# Following a bracket to the Debye temperature of a copper-like film

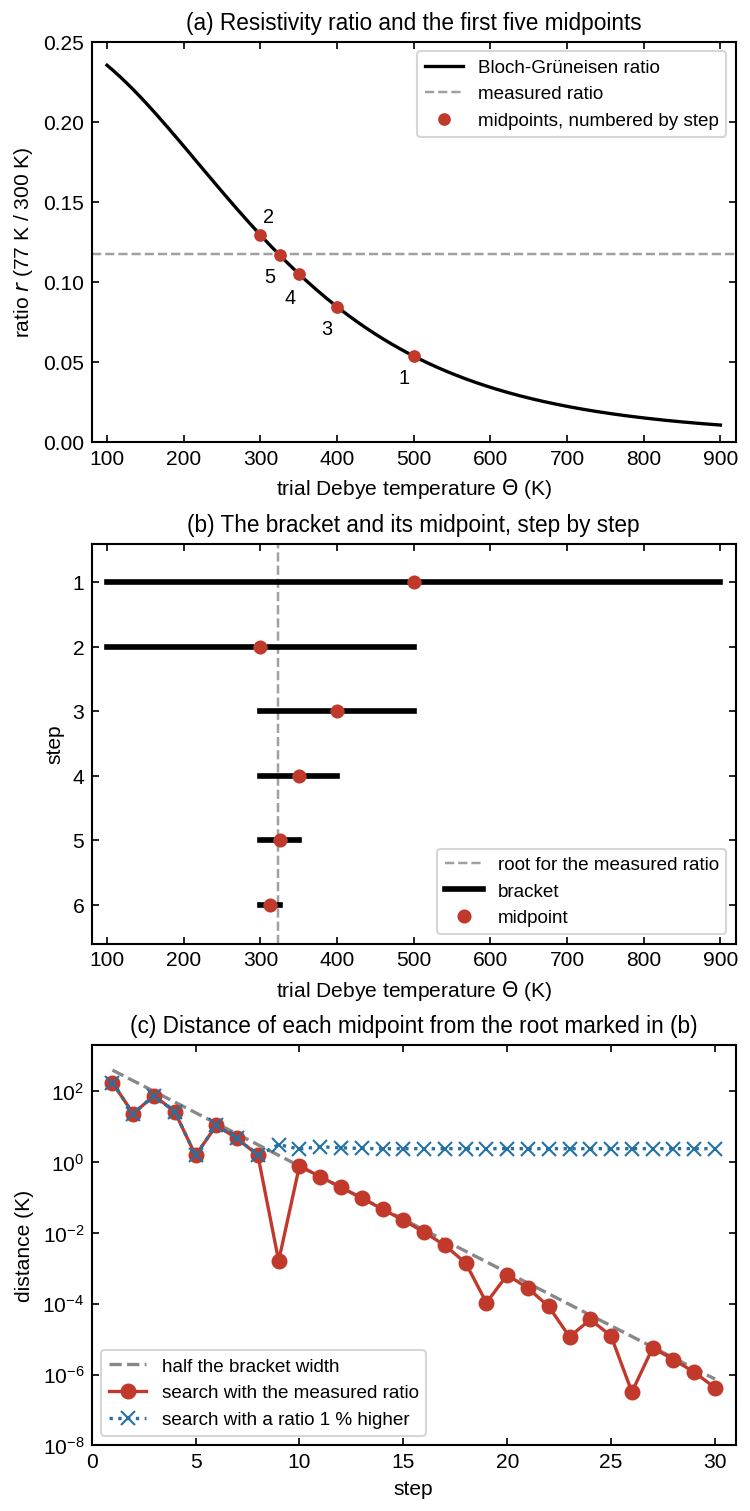

**Figure 1. Bisection for an effective Debye temperature Θ.** (a) Ratio $r$ of the phonon resistivity at 77 K to that at 300 K, calculated from the Bloch-Grüneisen formula (Debye phonons, no Umklapp scattering), against the trial value of Θ. The dashed line marks the ratio to be matched, $0.20/1.70$. It is called "measured", but both resistivities (in µΩ cm) are round example values for a film 1 µm thick, after subtraction of a residual resistivity of 0.10 µΩ cm. Red dots are the first five midpoints. (b) The interval still searched (the bracket, black) and its midpoint (red) in the first six steps. The dashed line marks the root, 323.4 K. (c) Distance of each midpoint from that same root, on a logarithmic scale, for the ratio in (a) (red circles) and for a ratio 1% higher (blue crosses). The grey dashed line is half the bracket width, the largest distance possible in the red search. Lines joining the symbols only guide the eye.

The bracket starts 800 K wide and loses half its width at every step. Which half it loses depends only on whether the midpoint's dot in Fig. 1a lies above or below the dashed line. A higher Θ means stiffer phonons, which freeze out more strongly at 77 K than at 300 K, so $r$ falls as Θ rises. A dot below the line therefore marks a trial value that is too high, and the upper half is dropped. Only one of the five dots lies clearly above the line, and it fixes the left end shared by all the later bars in Fig. 1b. Dot 5 almost touches the line, yet the next midpoint is farther from the root: the search uses the sign of the mismatch and ignores its size. The same thing happens more dramatically at step 9 in Fig. 1c, where the red curve plunges and then jumps back up to the grey line. The midpoint of step 9 lies just below the root and becomes the lower end of the next bracket. With the root almost at one end, each new midpoint misses it by nearly half the bracket width, and the upper end has to move in, step after step. The near hit also sets how long this lasts. A horizontal line drawn to the right from the red point at step 9 meets the grey line where half the bracket width has shrunk to the size of that early miss. There the midpoint can land close to the root again. Because the crossing falls almost exactly on a whole step, it does, and the red curve has its next sharp dip at that step.

The blue crosses show the same bracket steered by a ratio 1% higher. Up to step 8 they coincide with the red circles, because every earlier midpoint lay on the same side of both roots. The midpoint of step 8, at 321.9 K, is the first to fall between them. It is too low for one search and too high for the other, so the two brackets keep opposite halves and never overlap again. The distance between the two roots can be estimated from Fig. 1a. Between dots 2 and 4 the ratio falls from about 0.129 to 0.105 over 50 K, a slope of $-0.00048$ per kelvin. One per cent of the target ratio is about 0.0012, so the root should move down by $0.0012/0.00048\approx2.5$ K. The level at which the crosses settle in Fig. 1c tests this estimate. The level row does not mean that the blue search has stalled: its bracket goes on shrinking as fast as the red one, but around its own root, while the distance is still measured from the other. The step at which the grey line drops through the row of crosses is thus the point beyond which further halvings yield digits that a ratio uncertain by 1% cannot support. A larger error brings this point forward. If the residual resistivity is wrong by 10%, the root moves by about 10 K, and half the bracket width is already smaller than that at step 7, where it is $800/2^7\approx6$ K. The remaining steps locate the root of the equation ever more closely, but knowledge of the film improves only with better resistivities and a better model. Even then, the result is an effective Θ for this pair of temperatures, which need not equal the Debye temperature obtained from heat capacity.